# Multiplets and Van Vleck susceptibility of Yb³⁺ in a model Yb₂O₃ film

## Problem

I treat a gate-oxide film of composition Yb₂O₃ as a collection of independent Yb³⁺ ions, each with thirteen electrons in the 4f shell and all other shells closed. My premises are that each ion sits in a spherically symmetric potential (no crystal field), that the ions do not interact, and that each feels the applied field $B$, directed along $z$. I measure angular momenta in units of $\hbar$, set the spin $g$ factor to 2, and keep the part of the Hamiltonian that is at most linear in $B$:

$$H=H_C+\zeta\sum_i \mathbf l_i\cdot\mathbf s_i+b\,(L_z+2S_z),\qquad b=\mu_B B,\qquad \zeta>0 .$$

The Coulomb interaction $H_C$ splits the configuration into $LS$ terms, and I take the lowest term from Hund's first two rules. The moment per ion, $m$, is the thermal average of $-\mu_B(L_z+2S_z)$. The susceptibility per ion is $\chi=\lim_{B\to0}m/B$, in J/T², and the dimensionless SI volume susceptibility is $\chi_V=\mu_0 n\chi$, where $n$ is the number density of the ions.

| Quantity | Value | Status |
|---|---|---|
| Spin–orbit constant $\zeta$ | 0.36 eV | assumed |
| Ion density $n$ | 3 × 10²² cm⁻³ | assumed |
| Film thickness $d$ | 10 nm | given |
| Film area $\mathcal A$ | 1 cm² | given |
| Condition I | 300 K, 1 T | given |
| Condition II | 2 K, 10 T | given |

Since $\zeta$ and $n$ are assumed, all numerical results belong to this model film. I want to find:

1. the multiplets of the Hund term, their separation and their $g$ factors;
2. the Curie and Van Vleck parts of $\chi$, in a form that also covers the fillings f¹, f⁵ and f⁶;
3. the susceptibility, the effective moment and the film's total moment under condition I;
4. the moment without expansion in $B$, under both conditions.

## Solution

### 1. Multiplets and g factors

I keep the number $N_f$ of f electrons general for now, with $1\le N_f\le13$ and $N_f\neq7$, so that the Hund term has nonzero $L$ and $S$. The Wigner–Eckart theorem, applied separately in orbital and spin space, makes the spin–orbit operator within one term proportional to $\mathbf L\cdot\mathbf S$:

$$\zeta\sum_i\mathbf l_i\cdot\mathbf s_i\;\to\;\lambda\,\mathbf L\cdot\mathbf S .$$

To fix $\lambda$, I evaluate both sides in the state $M_L=L$, $M_S=S$, which for the Hund term is a single Slater determinant. The right side gives $\lambda LS$. On the left, the spin-flip parts have no diagonal element in a determinant, which leaves $\zeta\sum_i m_{l,i}\,m_{s,i}$.

Below half filling all spins point up, and this sum is $\zeta L/2$. Above half filling the seven up-spin electrons have $\sum m_l=0$, so the down-spin electrons carry the whole of $L$ and the sum is $-\zeta L/2$. Hence

$$\lambda=+\frac{\zeta}{2S}\quad(N_f<7),\qquad \lambda=-\frac{\zeta}{2S}\quad(N_f>7).$$

With $\mathbf J=\mathbf L+\mathbf S$, the multiplet energies and their intervals are

$$E_J=\frac{\lambda}{2}\left[J(J+1)-L(L+1)-S(S+1)\right],\qquad E_J-E_{J-1}=\lambda J .$$

For $\lambda>0$ the ground multiplet has $J=|L-S|$, and its neighbour $J+1$ lies higher by $\Delta=\lambda(J+1)$. For $\lambda<0$ the ground multiplet has $J=L+S$, and its neighbour $J-1$ lies higher by $\Delta=|\lambda|J$.

Yb³⁺ has one hole, so $L=3$, $S=1/2$ and $\lambda=-\zeta$. The term ²F has fourteen states, as many as the whole configuration, so restricting $H$ to this term discards nothing. The same holds for f¹. For other fillings I add the premise of $LS$ coupling: the other terms lie far away on the scale of $\zeta$, and I keep the Hund term alone.

For Yb³⁺ I find $E_{7/2}=-3\zeta/2$, eightfold degenerate, and $E_{5/2}=+2\zeta$, sixfold degenerate. The ground multiplet is ²F₇/₂, and the gap is

$\Delta=\tfrac72\zeta=\tfrac72\times$ 0.36 eV = 1.26 eV = 2.019 × 10⁻¹⁹ J,

which corresponds to $\Delta/k_B$ = 1.46 × 10⁴ K.

Next I write the Zeeman operator as $b(J_z+S_z)$. Within a multiplet, the projection theorem replaces $S_z$ by $J_z\langle\mathbf S\cdot\mathbf J\rangle/[J(J+1)]$. Squaring $\mathbf L=\mathbf J-\mathbf S$ gives $\mathbf S\cdot\mathbf J$, so for $J>0$

$$\langle JM|S_z|JM\rangle=(g_J-1)M,\qquad g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .$$

For $J=0$ the diagonal element vanishes. In the ²F term, $g_{7/2}=8/7$ and $g_{5/2}=6/7$. The f¹ ion Ce³⁺ has the same two multiplets in the opposite order, so its gap is also $7\zeta/2$, with its own $\zeta$, and its ground multiplet has $g=6/7$.

### 2. Curie and Van Vleck terms

The operator $J_z$ is diagonal in $J$. The operator $S_z$ is a component of a vector, so it also connects $J$ to $J\pm1$, at fixed $M$. Each value of $M$ occurs at most once in a multiplet, and I can use nondegenerate perturbation theory at each $M$. For $b$ small compared with the multiplet intervals,

$$E_{JM}=E_J+g_JMb-b^2\sum_{J'=J\pm1}\frac{|\langle J'M|S_z|JM\rangle|^2}{E_{J'}-E_J}.$$

I abbreviate the two sums over $M$ that enter the partition function:

$$A_J=g_J^2\sum_M M^2=\tfrac13\,g_J^2J(J+1)(2J+1),\qquad W_{JJ'}=\sum_M|\langle J'M|S_z|JM\rangle|^2=W_{J'J}.$$

For $b\ll k_BT$ I expand the Boltzmann factors to second order in $b$. The linear term cancels between $M$ and $-M$, and

$$Z=\sum_J e^{-E_J/k_BT}\left[2J+1+\frac{b^2A_J}{2(k_BT)^2}+\frac{b^2}{k_BT}\sum_{J'}\frac{W_{JJ'}}{E_{J'}-E_J}\right].$$

With $m=k_BT\,\partial\ln Z/\partial B$, and $Z_0$ for the partition function at zero field,

$$\chi=\frac{\mu_B^2}{Z_0}\sum_J e^{-E_J/k_BT}\left[\frac{A_J}{k_BT}+2\sum_{J'}\frac{W_{JJ'}}{E_{J'}-E_J}\right].\tag{1}$$

I obtain the off-diagonal weight from a sum rule. A multiplet is invariant under rotations, so $S_x^2$, $S_y^2$ and $S_z^2$ have equal traces over it, each $(2J+1)S(S+1)/3$. Inserting the complete set of states of the term between the two factors of $S_z^2$ gives

$$\tfrac13(2J+1)S(S+1)=\tfrac13(g_J-1)^2J(J+1)(2J+1)+\sum_{J'=J\pm1}W_{JJ'} .$$

The ground multiplet lies at one end of the ladder of $J$ values and has a single neighbour. The sum rule therefore determines its weight:

$$W=\frac{2J+1}{3}\left[S(S+1)-(g_J-1)^2J(J+1)\right].\tag{2}$$

For $k_BT\ll\Delta$ I keep the Boltzmann factor of the ground multiplet in (1) and drop the others. Then $\chi=\chi_C+\chi_{VV}$, with

$$\chi_C=\frac{g_J^2J(J+1)\,\mu_B^2}{3k_BT},\qquad \chi_{VV}=\frac{2\mu_B^2}{3\Delta}\left[S(S+1)-(g_J-1)^2J(J+1)\right].\tag{3}$$

The Van Vleck term $\chi_{VV}$ is independent of temperature. It is positive, because $W$ is a sum of squares and the neighbouring multiplet lies higher. The square bracket equals $4/7$ for f¹, $30/7$ for f⁵, $12$ for f⁶ and $3/7$ for f¹³, which gives the following table.

| Filling | Ground multiplet | $\lambda$ | $g_J$ | Mixes with | $\Delta$ | $\chi_{VV}$ | $\chi_{VV}\,\zeta/\mu_B^2$ |
|---|---|---|---|---|---|---|---|
| f¹ | ²F₅/₂ | $\zeta$ | $6/7$ | $J=7/2$ | $7\lambda/2$ | $8\mu_B^2/(21\Delta)$ | 0.109 |
| f⁵ | ⁶H₅/₂ | $\zeta/5$ | $2/7$ | $J=7/2$ | $7\lambda/2$ | $20\mu_B^2/(7\Delta)$ | 4.08 |
| f⁶ | ⁷F₀ | $\zeta/6$ | none | $J=1$ | $\lambda$ | $8\mu_B^2/\lambda$ | 48 |
| f¹³ | ²F₇/₂ | $-\zeta$ | $8/7$ | $J=5/2$ | $-7\lambda/2$ | $2\mu_B^2/(7\Delta)$ | 0.0816 |

For f⁶ the Curie term vanishes, and $\chi_{VV}$ is the whole of (3). At equal $\zeta$ it is 588 times the f¹³ value. A factor of 28 comes from the matrix elements and a factor of 21 from the smaller gap.

For Yb³⁺ I can also write out (1) with both multiplets. The ingredients are $A_{7/2}=384/7$, $A_{5/2}=90/7$ and, from (2), $W=8/7$. The energy denominator changes sign for the upper multiplet. With $x=\Delta/k_BT$,

$$\chi=\frac{\mu_B^2}{8+6e^{-x}}\left[\frac{384+90e^{-x}}{7k_BT}+\frac{16\,(1-e^{-x})}{7\Delta}\right].\tag{4}$$

As a check I let $x\to0$. The bracket tends to $(384+90+16)/(7k_BT)=70/k_BT$, so $\chi\to5\mu_B^2/k_BT$. This equals $\mu_B^2[L(L+1)+4S(S+1)]/3k_BT$, the Curie law of uncoupled orbital and spin moments. In the opposite limit, $x\gg1$, equation (4) becomes

$$\chi=\frac{48\,\mu_B^2}{7k_BT}+\frac{2\,\mu_B^2}{7\Delta},\qquad \frac{\chi_{VV}}{\chi_C}=\frac{k_BT}{24\,\Delta}.\tag{5}$$

### 3. Numbers under condition I

At 300 K the thermal energy is $k_BT$ = 25.85 meV = 4.142 × 10⁻²¹ J, and at 1 T the Zeeman energy is $b$ = 0.0579 meV. The small parameters are $b/k_BT$ = 0.00224 and $b/\Delta$ = 4.59 × 10⁻⁵. With $x$ = 48.7, the upper multiplet holds a fraction $6e^{-x}/(8+6e^{-x})$ = 5.1 × 10⁻²² of the ions. Equations (4) and (5) agree to all the digits I quote, so I use (5).

The Curie term is

$\chi_C=\tfrac{48}{7}\times$ (9.274 × 10⁻²⁴ J/T)² / (4.142 × 10⁻²¹ J) = 1.424 × 10⁻²⁵ J/T².

The Van Vleck term is

$\chi_{VV}=\tfrac{2}{7}\times$ (9.274 × 10⁻²⁴ J/T)² / (2.019 × 10⁻¹⁹ J) = 1.217 × 10⁻²⁸ J/T².

Their ratio is $\chi_{VV}/\chi_C$ = 8.55 × 10⁻⁴, and their sum is $\chi$ = 1.425 × 10⁻²⁵ J/T². In the volume susceptibility the units cancel:

$\chi_V$ = (1.257 × 10⁻⁶ T² m³/J) × (3.00 × 10²⁸ m⁻³) × (1.425 × 10⁻²⁵ J/T²) = 0.00537.

Of this, 4.59 × 10⁻⁶ is the Van Vleck part.

I define the effective moment by $\mu_{\rm eff}^2=3k_BT\chi$. Equation (5) gives

$$\frac{\mu_{\rm eff}^2}{\mu_B^2}=\frac{144}{7}+\frac{6k_BT}{7\Delta}.$$

The first term alone yields $\mu_{\rm eff}$ = 4.5356 $\mu_B$. Mixing with $J=5/2$ raises this to 4.5375 $\mu_B$.

The film contains $N=n\mathcal A d$ = 3.00 × 10¹⁶ ions, and its total moment is

$N\chi B$ = 3.00 × 10¹⁶ × (1.425 × 10⁻²⁵ J/T²) × 1 T = 4.28 × 10⁻⁹ J/T.

### 4. The moment at finite field

Under condition II, $b/k_BT$ = 3.36, so the expansion behind (1) does not apply. I diagonalise $H$ instead, with the zero of energy at $E_{7/2}$.

For $|M|\le5/2$ there are two states at each $M$, one from each multiplet. The diagonal elements of $S_z$ are $+M/7$ for $J=7/2$ and $-M/7$ for $J=5/2$. Because $S_z^2=1/4$ for spin one half, the off-diagonal element $v_M$, which I choose real, obeys $v_M^2=1/4-M^2/49$. The block of the Hamiltonian is

$$H_M=\begin{pmatrix}\tfrac87Mb & b\,v_M\\[2pt] b\,v_M & \Delta+\tfrac67Mb\end{pmatrix}.$$

Summing $v_M^2$ over the six values of $M$ gives $3/2-5/14=8/7$, which confirms the weight $W$ from the sum rule. The eigenvalues are

$$\varepsilon_{M}^{\pm}=\frac{\Delta}{2}+Mb\pm\frac{R_M}{2},\qquad R_M=\sqrt{\Delta^2-\tfrac47M\Delta b+b^2}.\tag{6}$$

The states $M=\pm7/2$ have no partner and have energies $\pm4b$. For $b<\Delta$ the lower branch of (6) reproduces both values, so I use that branch for eight values of $M$ and the upper branch for six. The moment of each level and the thermal average over the fourteen levels are

$$m_M^\pm=-\frac{\partial\varepsilon_M^\pm}{\partial B}=-\mu_B\left[M\pm\frac{b-\tfrac27M\Delta}{2R_M}\right],\qquad m=\frac{\sum m_M^\pm\,e^{-\varepsilon_M^\pm/k_BT}}{\sum e^{-\varepsilon_M^\pm/k_BT}}.\tag{7}$$

To isolate the effect of mixing, I define $\delta m$ as the value of (7) minus the thermal moment obtained with $v_M=0$, that is, with the levels $\tfrac87Mb$ and $\Delta+\tfrac67Mb$.

| Condition | $m/\mu_B$ from (7) | $\delta m/\mu_B$ | $\chi_{VV}B/\mu_B$ | Film moment $Nm$ (J/T) |
|---|---|---|---|---|
| I | 0.01537 | 1.31 × 10⁻⁵ | 1.31 × 10⁻⁵ | 4.28 × 10⁻⁹ |
| II | 3.975 | −2.33 × 10⁻⁶ | 1.31 × 10⁻⁴ | 1.11 × 10⁻⁶ |

Under condition I, $\delta m$ agrees with $\chi_{VV}B$. The full moment falls below $\chi B$ by a fraction 7.1 × 10⁻⁶, less than a hundredth of the ratio $\chi_{VV}/\chi_C$. The linear formula (5) is therefore accurate enough there to resolve its own Van Vleck term.

Under condition II, $\delta m$ is negative, and its magnitude is less than a tenth of $\chi_{VV}B$. A fraction 0.978 of the ions occupies the state $M=-7/2$, which cannot mix and has the moment $4\mu_B$. Mixing lowers the levels with $|M|\le5/2$ of the ground multiplet by $b^2v_M^2/\Delta$, to second order. This adds to their moments, but it also moves population into them from the fully aligned state, and under condition II the second effect is the larger.

Compared with the linear Van Vleck moment $\chi_{VV}B$, the full mixing contribution $\delta m$ falls short as the field grows, as the plot of their ratio shows for $\zeta$ = 0.36 eV at 300 K, 20 K and 2 K. The ratio stays close to 1 while $b\ll k_BT$, so it drops at a lower field the colder the film is. At 2 K it passes through zero below the 10 T of condition II and is slightly negative beyond.

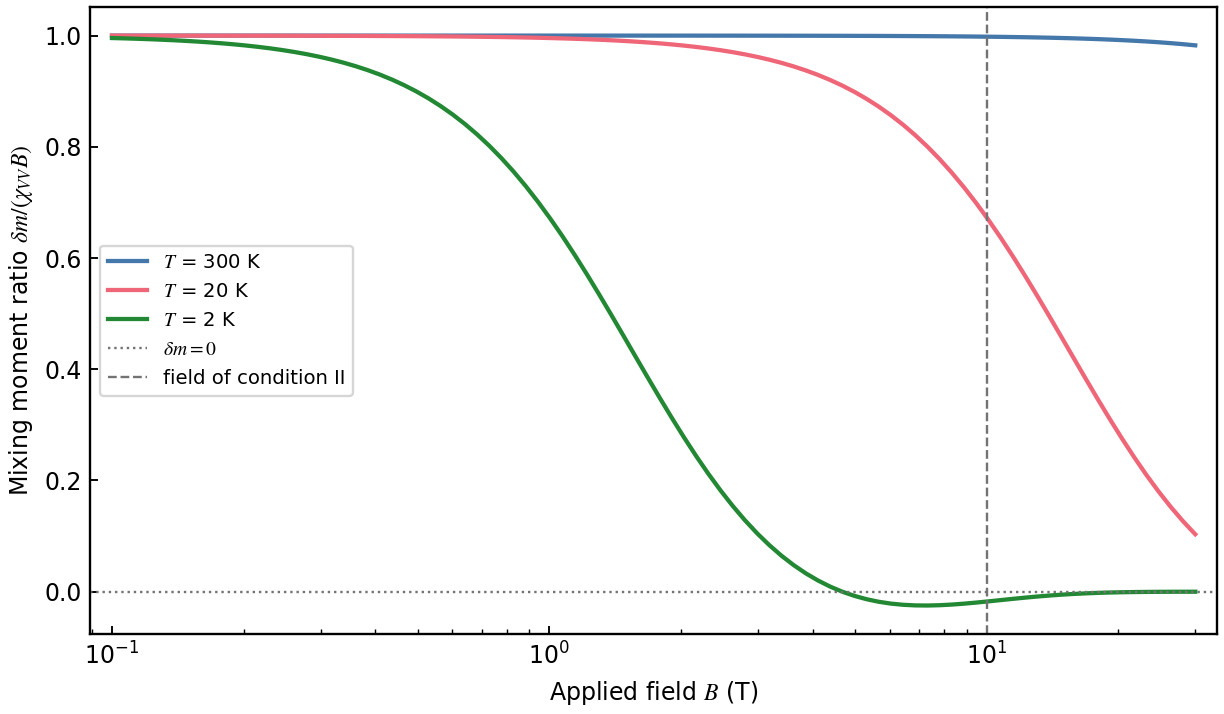

The constant $2\mu_B^2/(7\Delta)$ is thus an average over the eight nearly equally populated states of ²F₇/₂, valid for $b\ll k_BT\ll\Delta$. For $T\to0$ at fixed $0<b<\Delta$, the mixing contribution vanishes and the model film saturates at $4N\mu_B$ = 1.11 × 10⁻⁶ J/T.